\section*{Where settling overtakes diffusion: a length without drag}

A particle suspended in air settles under gravity and spreads by Brownian motion. The settling distance grows in proportion to time, the spread in proportion to its square root, so the two become equal at one particular distance. The problems below derive that distance, show that the drag coefficient cancels from it, and apply it to a silica particle of diameter 100 nm in cleanroom air.

\textbf{Premises and conventions.} The particle is a rigid, uncharged sphere of diameter $d$ and density $\rho_p$. The air has uniform temperature $T$ and density $\rho_g<\rho_p$, and it is at rest or moves with a uniform, constant velocity. All displacements are measured relative to the air. The $z$ axis points downward. Walls are absent unless a problem names them. The drag force is $-\gamma w$, where $w$ is the particle velocity relative to the air and $\gamma$ is a constant drag coefficient. ``Diffusive displacement'' means the root-mean-square (rms) displacement along one axis, taken about the mean position.

\textbf{Data of the model.} The temperature is 293 K, the air pressure 101325 Pa, the mean molecular mass of air 29 amu and the gravitational acceleration $g$ is 9.81 m/s$^2$. The density of the silica particle is an assumed parameter, 2000 kg/m$^3$.

\subsection*{Problem 1: The force that drives settling}

Find the net downward force of gravity and buoyancy on the sphere, and the steady settling velocity. Evaluate the buoyancy-corrected mass for the model particle.

\paragraph{Solution.} In air at hydrostatic equilibrium the pressure rises downward as $dp/dz=\rho_g g$. Let $r=d/2$, and let $\theta$ be the angle between the outward surface normal and the downward axis. Relative to the pressure at the level of the centre, the surface pressure is $\rho_g g r\cos\theta$. It pushes inward, so its downward force is
\begin{equation}
F_b=-\int_0^{\pi}\rho_g g r\cos^2\theta\;2\pi r^2\sin\theta\,d\theta
=-\frac{4\pi r^3}{3}\rho_g g=-\rho_g V g ,
\end{equation}
with $V=\pi d^3/6$. The constant part of the pressure gives no net force on a closed surface. Adding the weight $\rho_p V g$ gives the driving force $m_b g$, where
\begin{equation}
m_b=(\rho_p-\rho_g)\frac{\pi d^3}{6}
\label{eq:mb}
\end{equation}
is the buoyancy-corrected mass. In steady settling the drag balances this force:
\begin{equation}
v=\frac{m_b g}{\gamma}.
\label{eq:v}
\end{equation}

For the numbers, treat the air as an ideal gas with mean molecular mass $m_g$, so that $\rho_g=p\,m_g/(k_BT)$. This gives an air density of 1.21 kg/m$^3$ and a buoyancy-corrected mass of 1.05 × 10⁻¹⁸ kg.

\subsection*{Problem 2: The ratio of diffusion to settling}

Let $D$ be the diffusion coefficient of the particle. Use thermal equilibrium in a tall closed column to find $D/v$ without calculating the drag.

\paragraph{Solution.} Consider many particles, dilute enough not to interact, in a closed column of air at uniform temperature and density. Their number density is $n(z)$. Settling carries the downward flux $vn$, and diffusion carries $-D\,dn/dz$. In equilibrium no net flux passes any level:
\begin{equation}
vn-D\frac{dn}{dz}=0
\quad\Longrightarrow\quad
n(z)\propto \exp\!\left(\frac{v z}{D}\right).
\label{eq:flux}
\end{equation}
The density increases downward because $z$ points downward.

Statistical mechanics gives the same profile by another route. Lowering a particle by $z$ also raises the air that it displaces, so the potential energy is $U=-m_b g z$. The Boltzmann distribution is therefore
\begin{equation}
n(z)\propto \exp\!\left(-\frac{U}{k_BT}\right)
=\exp\!\left(\frac{m_b g z}{k_BT}\right).
\end{equation}
The two exponents must agree at every $z$, which requires
\begin{equation}
\frac{D}{v}=\frac{k_BT}{m_b g}.
\label{eq:ratio}
\end{equation}
The right-hand side contains no drag coefficient. Inserting $v=m_bg/\gamma$ gives the Einstein relation
\begin{equation}
D=\frac{k_BT}{\gamma}.
\label{eq:einstein}
\end{equation}
A smaller drag coefficient thus raises the settling velocity and the diffusion coefficient by the same factor.

\subsection*{Problem 3: Mean displacement and spread}

A particle is released at $z=0$ at time $t=0$. Describe its motion by drift and diffusion, and find the mean and the variance of its position.

\paragraph{Solution.} The probability density $P(z,t)$ obeys the conservation law with the flux of Problem 2:
\begin{equation}
\frac{\partial P}{\partial t}
=-v\frac{\partial P}{\partial z}+D\frac{\partial^2P}{\partial z^2}.
\label{eq:pde}
\end{equation}
Multiply by $z$ and by $z^2$ and integrate over all $z$. Integration by parts, with $P$ vanishing at infinity, gives
\begin{equation}
\frac{d\langle z\rangle}{dt}=v,
\qquad
\frac{d\langle z^2\rangle}{dt}=2v\langle z\rangle+2D .
\end{equation}
The variance is $\sigma^2=\langle z^2\rangle-\langle z\rangle^2$, and its rate of change is
\begin{equation}
\frac{d\sigma^2}{dt}=2v\langle z\rangle+2D-2\langle z\rangle v=2D .
\end{equation}
Both the mean and the variance start from zero. The settling distance $s$ and the rms diffusive displacement $\sigma$ are therefore
\begin{equation}
s=vt,\qquad \sigma=\sqrt{2Dt}.
\label{eq:moments}
\end{equation}
The full solution of equation (\ref{eq:pde}) for this release is the Gaussian
\begin{equation}
P(z,t)=\frac{1}{\sqrt{4\pi Dt}}
\exp\!\left[-\frac{(z-vt)^2}{4Dt}\right].
\label{eq:gauss}
\end{equation}
Along a horizontal axis the drift is zero and the same $\sigma$ applies, because $D$ is the same in all directions.

\subsection*{Problem 4: The separating length}

At which settling distance does $s$ equal $\sigma$? Which of the two is larger before and after that point?

\paragraph{Solution.} Set $vt=\sqrt{2Dt}$ and discard the starting instant $t=0$. Squaring and dividing by $t$ gives the crossing time
\begin{equation}
t_*=\frac{2D}{v^2}.
\end{equation}
The distance settled by then is $L=vt_*=2D/v$. With equation (\ref{eq:ratio}) it becomes
\begin{equation}
L=\frac{2k_BT}{m_b g},\qquad t_*=\frac{L}{v}.
\label{eq:L}
\end{equation}
The drag coefficient has cancelled from $L$ and remains in $t_*$ through $v$. In terms of energy, $m_b g L=2k_BT$: over the length $L$, gravity and buoyancy together do work equal to twice the thermal energy $k_BT$.

The ratio of the two displacements at any other time is
\begin{equation}
\frac{s}{\sigma}=\frac{vt}{\sqrt{2Dt}}
=\sqrt{\frac{t}{t_*}}=\sqrt{\frac{s}{L}} .
\label{eq:s-over-sigma}
\end{equation}
For $s<L$ the diffusive displacement is larger, and for $s>L$ the settling distance is larger. Solving for the spread gives a form that needs neither $D$ nor the time:
\begin{equation}
\sigma=\sqrt{Ls}.
\label{eq:spread}
\end{equation}

The factor 2 in $L$ belongs to the one-axis convention. If the spread is instead taken over $j$ axes, its variance is $2jDt$, and the same steps give a separating length $jL$.

\subsection*{Problem 5: What the length says about individual particles}

Many independent particles are released at the same level. What fraction is above that level when the mean settling distance is $s$?

\paragraph{Solution.} A particle above the release level has $z<0$. Integrating the Gaussian of equation (\ref{eq:gauss}) over negative $z$ gives
\begin{equation}
f=\int_{-\infty}^{0}P\,dz
=\frac12\,\mathrm{erfc}\!\left(\frac{s}{\sqrt2\,\sigma}\right)
=\frac12\,\mathrm{erfc}\!\left(\sqrt{\frac{s}{2L}}\right),
\label{eq:fraction}
\end{equation}
where the last step uses equation (\ref{eq:s-over-sigma}). At $s=L$ the fraction is 15.9 percent. This value is the same for every particle size and every drag coefficient. The length $L$ therefore marks a comparison of two averages, and some particles are still above their starting level when the mean has settled by $L$.

\subsection*{Problem 6: Does particle inertia change the length?}

The drift--diffusion description assigns the full settling velocity from the first instant. Include the inertial mass $m=\rho_pV$. The particle starts with zero mean velocity relative to the air and with thermal velocity fluctuations. Find the new crossing condition.

\paragraph{Solution.} Use the Langevin equation
\begin{equation}
m\frac{dw}{dt}=m_b g-\gamma w+f(t),
\label{eq:langevin}
\end{equation}
where $f(t)$ is a random force of zero mean that is uncorrelated with earlier velocities. Define the relaxation time $\tau=m/\gamma$. The averaged equation, with $\langle w\rangle=0$ at the start, has the solution
\begin{equation}
\langle w\rangle=v\left(1-e^{-t/\tau}\right).
\end{equation}
Its time integral is the mean displacement
\begin{equation}
s=v\,\Theta(t),\qquad
\Theta(t)=t-\tau\left(1-e^{-t/\tau}\right).
\label{eq:theta}
\end{equation}

Next take the fluctuation $w'=w-\langle w\rangle$. Equipartition gives $\langle w'^2\rangle=k_BT/m$. Multiplying the equation for $w'(t_2)$ by an earlier $w'(t_1)$ and averaging removes the random force, so the correlation decays as
\begin{equation}
\langle w'(t_1)w'(t_2)\rangle=\frac{k_BT}{m}\,e^{-|t_2-t_1|/\tau}.
\end{equation}
The variance of position is the double time integral of this correlation. Collecting all pairs of instants with the same separation $q$ gives
\begin{equation}
\sigma^2=\frac{2k_BT}{m}\int_0^t(t-q)\,e^{-q/\tau}\,dq
=\frac{2k_BT\,\tau}{m}\,\Theta(t)=2D\,\Theta(t),
\end{equation}
because $k_BT\,\tau/m=k_BT/\gamma=D$.

The same function $\Theta$ has replaced $t$ in both the mean and the variance. Equality of $s$ and $\sigma$ now requires $v\Theta=\sqrt{2D\Theta}$, hence $\Theta=2D/v^2$ and
\begin{equation}
s=v\,\Theta=\frac{2D}{v}=\frac{2k_BT}{m_b g}=L .
\end{equation}
Inertia leaves the length unchanged. It delays the crossing to a time $t_c$ that satisfies
\begin{equation}
t_c=\frac{L}{v}+\tau\left(1-e^{-t_c/\tau}\right).
\label{eq:delay}
\end{equation}
The exponential lies between 0 and 1, so $t_c$ exceeds $L/v$ by less than $\tau$. There is one crossing after release, because $d\Theta/dt=1-e^{-t/\tau}$ is positive for $t>0$.

\subsection*{Problem 7: What a change of gas pressure does}

The pressure is lowered at constant temperature. Use a slip-corrected Stokes drag to find how $L$ and $t_*$ respond.

\paragraph{Solution.} Model the drag coefficient as
\begin{equation}
\gamma=\frac{3\pi\eta d}{C},\qquad
C=1+A\,\frac{2\lambda}{d},
\label{eq:drag}
\end{equation}
with viscosity $\eta$, mean free path $\lambda$ and slip coefficient $A$. In this model $\eta$ and $A$ do not depend on pressure, and $\lambda$ is proportional to $1/p$. The assumed parameters are a viscosity of 1.8 × 10⁻⁵ Pa\,s, a slip coefficient of 1.3, and a mean free path of 70 nm at 101325 Pa.

The crossing time follows from equations (\ref{eq:v}) and (\ref{eq:L}):
\begin{equation}
t_*=\frac{2k_BT\,\gamma}{(m_b g)^2}.
\label{eq:time}
\end{equation}
Lower pressure lengthens $\lambda$, raises $C$ and lowers $\gamma$, so the crossing comes sooner. None of these drag quantities enters $L$.

Pressure does reach $L$ by a separate path, through the density of the displaced air:
\begin{equation}
L(p)=\frac{2k_BT}{\left(\rho_p-\dfrac{p\,m_g}{k_BT}\right)Vg}.
\label{eq:Lp}
\end{equation}
The precise statement is therefore that, at fixed temperature and fixed buoyancy-corrected mass, drag and pressure change the time and leave the length alone. For the model particle, going from 1000 Pa to 101325 Pa raises $L$ by 0.060 percent through buoyancy.

\subsection*{Problem 8: Particle size and a given gap}

Two wafers in a closed carrier are separated by a vertical gap $H$ of 10 mm filled with still air. For which particle diameter does the separating length equal the gap? Use the assumed particle density from above and compare free displacements, without wall effects.

\paragraph{Solution.} Insert equation (\ref{eq:mb}) into equation (\ref{eq:L}):
\begin{equation}
L=\frac{12k_BT}{\pi(\rho_p-\rho_g)g\,d^3}.
\label{eq:size}
\end{equation}
The length falls with the cube of the diameter, so doubling $d$ divides $L$ by 8. Setting $L=H$ gives
\begin{equation}
d_H=\left[\frac{12k_BT}{\pi(\rho_p-\rho_g)gH}\right]^{1/3}.
\end{equation}
The result is 42.9 nm. For a larger particle, $L$ is shorter than the gap, and settling overtakes diffusion before the mean has moved by $H$. For a smaller particle, diffusion is still the larger displacement at that point. The particle of diameter 100 nm belongs to the first group.

\subsection*{Problem 9: The 100 nm silica particle in cleanroom air}

For the model silica particle, find:
\begin{enumerate}
\item the separating length and the time needed to reach it at 101325 Pa and at 1000 Pa;
\item the settling distance and the diffusive displacement while uniform downflow at 0.4 m/s carries the air through a height of 3 m;
\item the diffusive displacement when the particle has settled on average by 10 mm in still air.
\end{enumerate}

\paragraph{Solution.} \textbf{Part 1.} Equation (\ref{eq:Lp}) gives the length, equation (\ref{eq:drag}) the drag, and equations (\ref{eq:v}), (\ref{eq:einstein}) and (\ref{eq:time}) give $v$, $D$ and $t_*$. The relaxation time is $\tau=m/\gamma$.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & 101325 Pa & 1000 Pa\\
\hline
$L$ (mm) & 0.78803 & 0.78756\\
$v$ ($\mu$m/s) & 1.71 & 112\\
$D$ ($\mu$m$^2$/s) & 672 & 4.42 × 10⁴\\
$t_*=L/v$ (s) & 462 & 7.01\\
$\tau$ (ns) & 174 & 1.14 × 10⁴\\
\hline
\end{tabular}
\end{center}

The lower pressure shortens the crossing time by a factor of 65.8, while the length changes by the buoyancy term alone. By equation (\ref{eq:delay}), inertia adds less than the listed $\tau$ to the crossing time. The length rests on the assumed particle density, the diffusion coefficients on the assumed drag parameters, and the velocities and times on both.

The curves of $s$ and $\sigma$ for 1000 Pa cross at practically the same height $L$ as those for 101325 Pa, but much earlier. Plotted are $s=vt$ and $\sigma=\sqrt{2Dt}$ against the time after release, for the silica particle of diameter 100 nm at 293 K. At either pressure, diffusion gives the larger displacement below $L$ and settling the larger one above it.

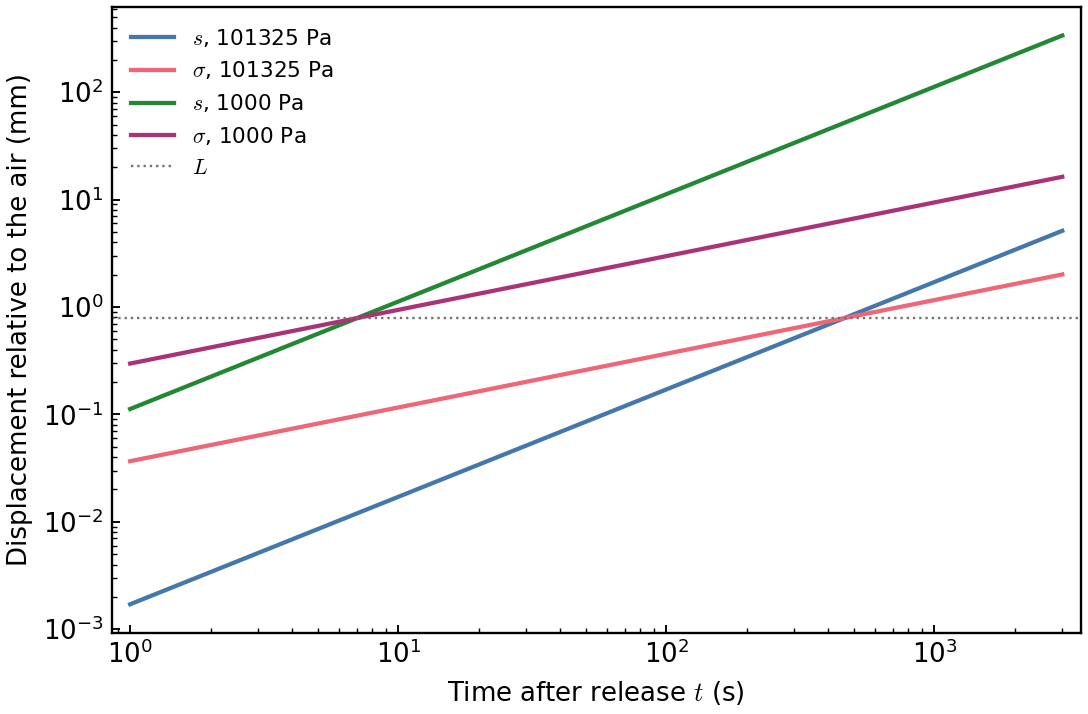

\textbf{Part 2.} The air takes 7.50 s to travel the stated height. Uniform downflow carries the particle along, and the motion relative to the air follows the formulas above. In this time the particle settles by 12.8 $\mu$m relative to the air. Equation (\ref{eq:spread}) gives a diffusive displacement of 100 $\mu$m along each axis, which is larger by a factor of 7.85. The transit ends before $t_*$, so diffusion is the larger of the two displacements throughout. From equation (\ref{eq:fraction}), 44.9 percent of such particles end the transit above the air layer in which they started.

\textbf{Part 3.} In still air a mean settling distance of 10 mm takes 5860 s. The diffusive displacement is then
\begin{equation}
\sigma=\sqrt{LH},
\end{equation}
which gives 2.81 mm. It is smaller than the settling distance, because $H$ exceeds $L$. The same particle is thus moved mainly by diffusion relative to the air during the downflow transit, and mainly by settling over the stated distance in still air. In both cases the comparison of $s$ with the single length $L$ decides.